\section*{Model and conventions}

A metal fills $x<0$ and p-type silicon fills $x>0$. The acceptor density is $N_1$ for $0<x<a$ and $N_2<N_1$ for $x>a$. The doping steps are abrupt, the acceptor charge is smeared out, and the depletion approximation holds up to the edge $x=W$. The metal is a perfect conductor. One static permittivity $\varepsilon$ serves both the doping charge and the image charge. SI units are used, $q>0$ is the elementary charge, and hole energy is counted upwards from the Fermi level of the metal.

Let $\phi_0$ be the hole barrier in volts without the image force, and $\psi$ the band bending between $x=0$ and the bulk, also without the image force. Both are held fixed when the layer is changed. The layer is fully depleted when $W\ge a$. The field then points into the silicon, and for $0<x<a$ it is
\begin{equation}
E(x)=\frac{q}{\varepsilon}\left[N_1(a-x)+N_2(W-a)\right].
\end{equation}

A hole at depth $x$ is attracted by its image with the force $q^2/[4\pi\varepsilon(2x)^2]$. Integration from $x$ to infinity gives the image energy $-q^2/(16\pi\varepsilon x)$, with its zero far from the metal. At depth $x$ the hole energy lies below $q\phi_0$ by $q\delta(x)$, where
\begin{equation}
\delta(x)=\int_0^x E(x')\,dx'+\frac{q}{16\pi\varepsilon x}.
\end{equation}
The barrier is the highest peak of the hole energy. The lowering $\Delta$ is therefore the smallest value of $\delta$ among its local minima.

\section*{Dimensional analysis}

Charge and permittivity enter $\delta$ through $q/\varepsilon$, which has the unit V\,m. The six quantities $\Delta$, $q/\varepsilon$, $N_1$, $N_2$, $a$, $\psi$ contain two independent dimensions, voltage and length. Four groups follow. With the voltage scale
\begin{equation}
\Phi=\frac{qN_1a^2}{\varepsilon}
\end{equation}
they are $\Delta/\Phi$ and
\begin{equation}
\gamma=\frac{1}{16\pi N_1a^3},\qquad \nu=\frac{N_2}{N_1},\qquad s=\frac{2\psi}{\Phi}.
\end{equation}

\begin{itemize}
\item $\gamma$ compares the image energy at depth $a$ with $q\Phi$. It contains neither $q$ nor $\varepsilon$. Since $N_1a^3$ is the mean number of acceptors in a cube of side $a$, $\gamma$ measures that number.
\item $s$ compares the band bending with the drop $\Phi/2$ that the layer charge alone produces across the layer.
\item $\nu$ is the doping contrast.
\end{itemize}

The substrate acts on the layer through the ratio of the two depleted charges,
\begin{equation}
\beta=\frac{N_2(W-a)}{N_1a}.
\end{equation}
Poisson's equation gives $\psi=(q/2\varepsilon)[N_1a^2+N_2(W^2-a^2)]$, hence $(W/a)^2=1+(s-1)/\nu$ and
\begin{equation}
\beta=\sqrt{\nu^2+\nu(s-1)}-\nu .
\end{equation}

If the field is uniform near the peak and the substrate charge is dropped, the dose $D=N_1a$ and $q/\varepsilon$ alone remain. Dimensions then force $\Delta=C(q/\varepsilon)\sqrt D$ with a pure number $C$. The next sections find $C$ and the corrections.

\section*{Peak inside the layer}

Put $x=au$ and $e=1+\beta$. Inside the layer
\begin{equation}
\frac{\delta}{\Phi}=eu-\frac{u^2}{2}+\frac{\gamma}{u},\qquad 0<u<1 .
\end{equation}
The further substitution $u=ev$ leaves one parameter:
\begin{equation}
\frac{\delta}{\Phi}=e^2\left(v-\frac{v^2}{2}+\frac{\kappa}{v}\right),\qquad \kappa=\frac{\gamma}{e^3}.
\end{equation}
A stationary point obeys $v^2(1-v)=\kappa$. The left side rises from zero to $4/27$ at $v=2/3$ and then falls. The second derivative of the bracket is $-1+2\kappa/v^3=(2-3v)/v$, so the root with $v<2/3$ is the energy peak. Inserting $\kappa$ gives
\begin{equation}
\Delta_{\rm in}=\Phi e^2F,\qquad F=2v-\tfrac32v^2 .
\end{equation}
The cubic is solved by
\begin{equation}
v=\frac13\left[1+2\cos\left(\frac{\arccos(1-27\kappa/2)}{3}-\frac{2\pi}{3}\right)\right].
\end{equation}
For $\beta\le1/2$ each root $v<2/3$ has $u<1$, so the peak lies in the layer whenever $\kappa<4/27$. For $\beta>1/2$ the function $u^2(e-u)$ rises throughout $0<u<1$ and ends at $\beta$; the condition is then $\gamma<\beta$.

\section*{Small $\gamma$: the surface field decides}

For small $\kappa$ the root is $v=\sqrt\kappa+\kappa/2+\dots$, and
\begin{equation}
F=2\sqrt\kappa-\frac{\kappa}{2}-\frac{\kappa^{3/2}}{4}+\dots
\end{equation}
To leading order in $\gamma$ and $\beta$, $\Delta=2\Phi\sqrt\gamma$, or
\begin{equation}
\Delta_0=\frac{q}{\varepsilon}\sqrt{\frac{N_1a}{4\pi}},\qquad
x_0=\frac{1}{\sqrt{16\pi N_1a}} .
\end{equation}
Thus $C=1/\sqrt{4\pi}$. The peak sits at $x_0=a\sqrt\gamma$, so small $\gamma$ means a peak close to the metal compared with the layer thickness. The surface field is $qN_1a/\varepsilon$ in this limit.

The first corrections are
\begin{equation}
\Delta=\Delta_0\left(1+\frac{\beta}{2}-\frac{\sqrt\gamma}{4}+\dots\right).
\end{equation}
The substrate charge raises the surface field. The fall of the field between the metal and the peak acts the other way. The two corrections cancel at $\beta=\sqrt\gamma/2$; for smaller $\beta$ the leading formula overestimates the lowering at this order.

At fixed dose $D$ the second correction reads
\begin{equation}
-\frac{\sqrt\gamma}{4}=-\frac{1}{16a\sqrt{\pi D}} .
\end{equation}
Spreading the same dose over a thicker layer reduces this correction as $1/a$, while $\Delta_0$ stays fixed.

\section*{Large $\gamma$: the layer acts as a charged sheet}

Beyond the layer, for $1<u<W/a$,
\begin{equation}
\frac{\delta}{\Phi}=\frac12+\beta u-\frac{\nu}{2}(u-1)^2+\frac{\gamma}{u}.
\end{equation}
Let $\nu\to0$ at fixed $\beta$. For $\gamma>\beta$ an energy peak lies beyond the layer at $u_{\rm out}=\sqrt{\gamma/\beta}>1$, with
\begin{equation}
\frac{\Delta_{\rm out}}{\Phi}=\frac12+2\sqrt{\beta\gamma}.
\end{equation}
To first order in $\nu$, the curvature of the substrate potential adds $-(\nu/2)(u_{\rm out}-1)^2$, evaluated at the unshifted peak.

In volts, with the substrate field $E_2=qN_2(W-a)/\varepsilon$ at $x=a$,
\begin{equation}
\Delta_{\rm out}=\frac{qN_1a^2}{2\varepsilon}+\sqrt{\frac{qE_2}{4\pi\varepsilon}} .
\end{equation}
The first term is the drop that the layer charge alone produces across the layer, and the second is the image lowering in the substrate field. For $\beta\to0$ at fixed $\gamma$ the first term remains. The lowering then grows as $N_1a^2$ instead of $\sqrt{N_1a}$.

\section*{Crossover between the two peaks}

When both peaks exist, the smaller lowering governs. For $\beta\to0$ equality requires
\begin{equation}
2v-\tfrac32v^2=\tfrac12\quad\Rightarrow\quad v=\tfrac13\ \ \hbox{or}\ \ v=1 .
\end{equation}
The peak branch has $v<2/3$, so $v=1/3$ and
\begin{equation}
\gamma_c=\frac{2}{27},\qquad N_1a^3=\frac{27}{32\pi}.
\end{equation}
$F$ increases with $v$ on the peak branch. Hence the inner peak governs for $\gamma<2/27$ and the outer one for $\gamma>2/27$. The inner peak survives as a local maximum up to $\gamma=4/27$, but between these two values it is the lower of the two.

A weak substrate field shifts the crossover. The outer lowering rises by $2\sqrt{\beta\gamma_c}$ to leading order, whereas the inner one changes by terms of order $\beta$. The derivative of the inner lowering with respect to $\gamma$ is $1/v=3$ at the crossover. Therefore
\begin{equation}
\gamma_c=\frac{2}{27}+\frac23\sqrt{\frac{2\beta}{27}}+\dots
\end{equation}
The correction grows as $\sqrt\beta$ and extends the range of the inner peak to thinner layers.

\section*{Small and large substrate charge}

Write $t=s-1\ge0$. The limits of $\beta$ are
\begin{equation}
\beta\simeq\frac t2\quad(t\ll\nu),\qquad
\beta\simeq\sqrt{\nu t}-\nu\quad(t\gg\nu),
\end{equation}
with the crossover at $t\sim\nu$. In the second regime the surface field gains a term proportional to $\sqrt{N_2}$.

At fixed $s>1$, $\beta$ rises with $\nu$, because $(\nu+t/2)^2>\nu^2+\nu t$. Its formal limit for $\nu\to\infty$ is $t/2$. Hence $\beta<(s-1)/2$. For $s<3$ the layer supplies more than half of the surface field at any substrate doping. For $s>3$ the two charges are equal at $\nu=1/(s-3)$, which meets $\nu<1$ if $s>4$.

For $\beta\gg1$ and $\gamma\ll\beta$ the peak lies in the layer, and
\begin{equation}
\Delta\simeq2\Phi\sqrt{\gamma\beta}\left(1+\frac{1}{2\beta}\right).
\end{equation}
The leading term is the image lowering in the field $E_2$; the layer adds a relative correction $1/(2\beta)$.

\section*{End of full depletion}

Full depletion requires $s\ge1$, so at given $N_1$ the thickness is bounded by
\begin{equation}
a\le a_d=\sqrt{\frac{2\varepsilon\psi}{qN_1}} .
\end{equation}
For $a>a_d$ the depletion edge stays at $a_d$ inside the layer. The depleted dose is $N_1a_d$, and to leading order
\begin{equation}
\Delta=\frac{q}{\varepsilon}\sqrt{\frac{N_1a_d}{4\pi}}=\Delta_0\,s^{1/4},\qquad s<1 .
\end{equation}
The lowering no longer depends on $a$ and grows as $(N_1\psi)^{1/4}$. The correction $-\sqrt\gamma/4$ keeps its form if $a_d$ replaces $a$ in $\gamma$.

At fixed dose, with $\beta\to0$ in the lower bound, the inner peak governs a fully depleted layer for
\begin{equation}
\sqrt{\frac{27}{32\pi D}}<a\le\frac{2\varepsilon\psi}{qD}.
\end{equation}
The window closes at the dose
\begin{equation}
D_{\max}=\frac{128\pi}{27}\left(\frac{\varepsilon\psi}{q}\right)^2 .
\end{equation}
There $s=1$ and $\gamma=2/27$, so $\Delta=\Phi/2=\psi$: the lowering equals the whole band bending.

\section*{Scaling exponents}

Take $\beta\to0$. Since $\Delta=\Phi F(\gamma)$ with $\Phi\propto N_1a^2$ and $\gamma\propto N_1^{-1}a^{-3}$, the parametric form gives
\begin{equation}
\frac{\partial\ln\Delta}{\partial\ln N_1}=\frac{2-v}{4-3v},\qquad
\frac{\partial\ln\Delta}{\partial\ln a}=\frac{2}{4-3v}.
\end{equation}
Both equal $1/2$ at $v\to0$. At the crossover $v=1/3$ they reach $5/9$ and $2/3$. On the outer branch they are 1 and 2. The lowering is continuous there, but its slopes jump. At fixed $N_1$ and $a$, $\Delta\propto1/\varepsilon$ on both branches in this limit.

\begin{center}
\begin{tabular}{lll}
Regime & Condition & Leading lowering\\ \hline
sheet & $\gamma>2/27$, $\beta\to0$ & $qN_1a^2/(2\varepsilon)$\\
surface field & $\gamma\ll1$, $\beta\ll1$, $s\ge1$ & $(q/\varepsilon)\sqrt{N_1a/4\pi}$\\
substrate field & $\beta\gg1$, $\gamma\ll\beta$ & $\sqrt{qE_2/(4\pi\varepsilon)}$\\
partly depleted & $s<1$, $N_1a_d^3\gg1$ & $(q/\varepsilon)\sqrt{N_1a_d/4\pi}$
\end{tabular}
\end{center}

\section*{Numbers: boron layer under a titanium contact}

The layer has $N_1=$ 10¹⁹ cm$^{-3}$ and $a=$ 5 nm; the substrate has $N_2=$ 10¹⁵ cm$^{-3}$. All boron acceptors in the depleted region are taken as ionised. The static relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). Titanium is represented by the perfect conductor, and its hole barrier enters through an assumed band bending $\psi=$ 0.4 V. The results below belong to this model.

\begin{itemize}
\item Dose: $D=$ 5.00 × 10¹² cm$^{-2}$. Layer field: $qD/\varepsilon=$ 7.73 × 10⁷ V/m. Voltage scale: $\Phi=$ 0.387 V.
\item Groups: $\gamma=$ 0.0159, $\nu=$ 1.00 × 10⁻⁴, $s=$ 2.07, $\beta=$ 0.0102. The layer is fully depleted, and the inner peak governs.
\item Leading result: $\Delta_0=$ 0.0976 V with $x_0=$ 0.631 nm.
\item Corrections: $\beta/2=$ 0.00512 and $-\sqrt\gamma/4=$ −0.0315. The closed form gives $\Delta=$ 0.0948 V at a depth of 0.674 nm.
\item Without the layer, at the same $\psi$, the surface field is $\sqrt{2qN_2\psi/\varepsilon}$ and the leading lowering is 0.0117 V.
\end{itemize}

At this $N_1$ the crossover to the sheet regime lies at $a=$ 2.99 nm for $\beta\to0$. Keeping $\beta(a)$ in both lowerings, but dropping the curvature term in $\nu$, moves it to 2.62 nm. Full depletion ends at $a_d=$ 7.19 nm, where the leading lowering is 0.117 V. At fixed $a$ the same two bounds are $N_1=$ 2.15 × 10¹⁸ cm$^{-3}$ for $\beta\to0$ and 2.07 × 10¹⁹ cm$^{-3}$. The dose at which the window closes is 9.96 × 10¹³ cm$^{-2}$.

How thin can the layer become before the surface-field formula fails? The figure compares $\Delta_0$ with the lowering $\Delta$ at the governing peak, without the curvature term in $\nu$, for fixed $N_1=$ 10¹⁹ cm$^{-3}$, $N_2=$ 10¹⁵ cm$^{-3}$ and $\psi=$ 0.4 V. Down to the kink at $a=$ 2.62 nm the lowering stays slightly below $\Delta_0$; in thinner layers the outer peak governs and the lowering drops well below the formula.

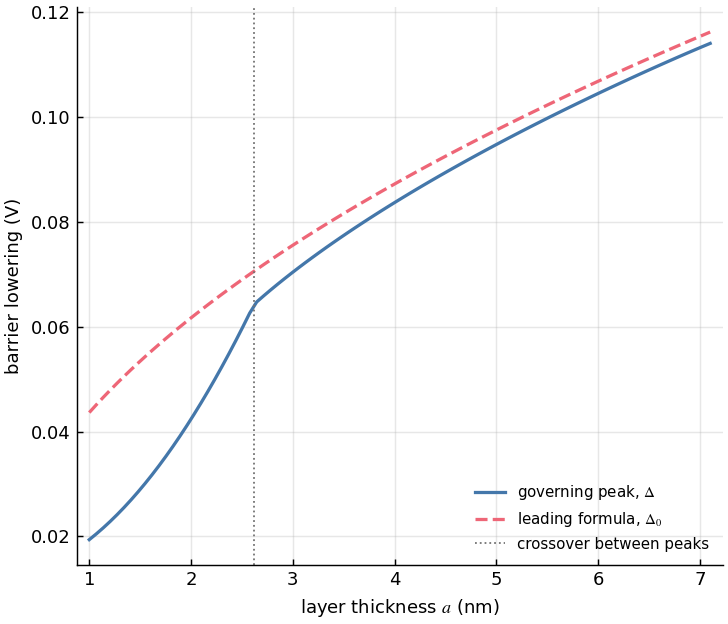

Variation of the thickness at fixed $N_1$, $N_2$ and $\psi$:
\begin{center}
\begin{tabular}{ccccc}
$a$ (nm) & $\gamma$ & $s$ & $\Delta_0$ (V) & $\Delta$ (V)\\ \hline
4 & 0.0311 & 3.23 & 0.0873 & 0.0837\\
5 & 0.0159 & 2.07 & 0.0976 & 0.0948\\
6 & 0.00921 & 1.44 & 0.107 & 0.105\\
7 & 0.00580 & 1.06 & 0.115 & 0.113
\end{tabular}
\end{center}

For the contact resistivity, assume thermionic emission without tunnelling and with a fixed Richardson constant $A^*$. At forward bias $V$ the current density is
\begin{equation}
J=A^*T^2e^{-q(\phi_0-\Delta)/k_BT}\left(e^{qV/k_BT}-1\right).
\end{equation}
The last factor vanishes at $V=0$, so the bias dependence of $\Delta$ drops out of the slope there:
\begin{equation}
\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{k_B}{qA^*T}\,e^{q(\phi_0-\Delta)/k_BT}.
\end{equation}
Relative to the contact without the layer, the model resistivity at 300 K is divided by 24.9.